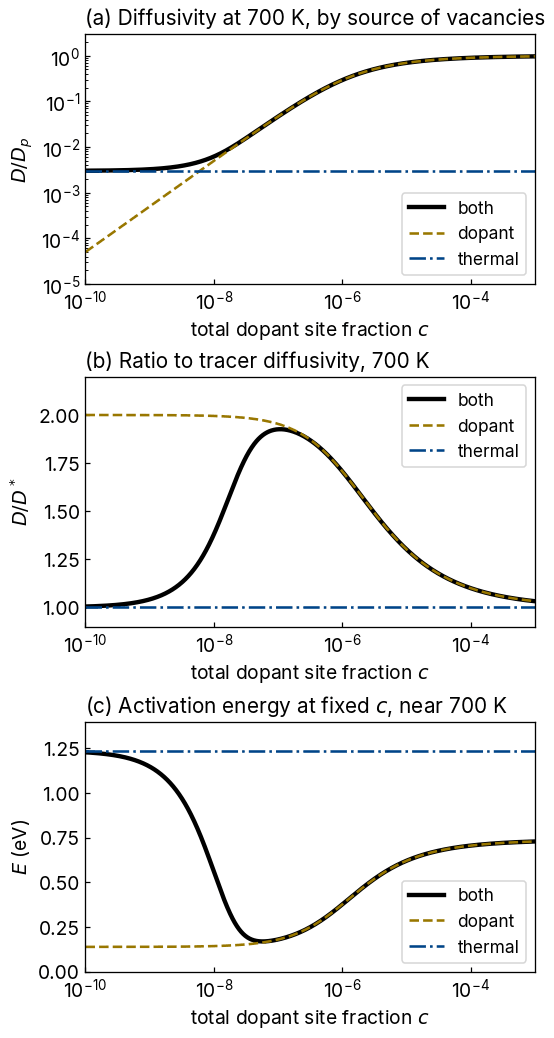

**Exercise**

The curves come from a model with round parameters. A singly charged dopant in an fcc cation sublattice moves only while paired with a cation vacancy, and clusters larger than pairs are left out. $D$ describes the spreading of a gradient in total dopant, $D^*$ that of labelled dopant at uniform total site fraction $c$. $E$ is the activation energy of $D$, and $D_p$ is the diffusivity of a pair.

A crystal that follows the black curves gives $D/D^*=1.5$ at 700 K. Neither $c$ nor $D_p$ is known. Two explanations are offered for a ratio below 2:

- **T:** thermal vacancies weaken the link between the dopant gradient and the vacancy gradient.
- **P:** a substantial share of the dopant is already paired, so added dopant and vacancies raise the paired fraction less steeply.

You can afford one further experiment:

1. measure $E$ near 700 K, to ±0.1 eV;
2. measure $D/D^*$ at 700 K, to ±0.1, in a second crystal with one tenth of the dopant.

(a) Which do you choose, and what result does each explanation predict?

(b) Had the first ratio been 1.1, could experiment 1 decide?

**Solution**

(a) In panel (b), the black curve passes 1.5 twice. On the rising side, at $c\approx1.4\times10^{-8}$, it lies well below the dopant-only curve: thermal vacancies matter, which is T. On the falling side, at $c\approx3\times10^{-6}$, it coincides with that curve, so thermal vacancies are irrelevant and pairing lowers the ratio, which is P.

Carry both positions down to panel (c). The black curve gives about 0.4 eV for T and 0.5 eV for P. The gap is no larger than the error, so experiment 1 is a poor choice.

For experiment 2, move one decade to the left from each crossing in panel (b):

| Explanation | $c$ after dilution | Predicted $D/D^*$ |
|---|---:|---:|
| T | $1.4\times10^{-9}$ | about 1.05 |
| P | $3\times10^{-7}$ | about 1.9 |

The ratio moves in opposite directions, and the predictions differ by more than eight times the error of one measurement. Choose experiment 2. Dilution works because it makes thermal vacancies more important but pairing less complete.

(b) Yes, within this model. The crossings now lie near $2\times10^{-9}$ and $10^{-4}$. At these positions the black curve in panel (c) differs by about 0.3 eV, three times the error, and the explanation with the higher $E$ is no longer the one found in (a). Since the order reverses, some ratio between 1.1 and 1.5 must give both explanations the same $E$; there, even a perfect measurement of $E$ could not decide.

For a real crystal, clustering would have to be checked before applying the P prediction near $10^{-4}$: clusters can hold much of the dopant there, depending on their binding energies.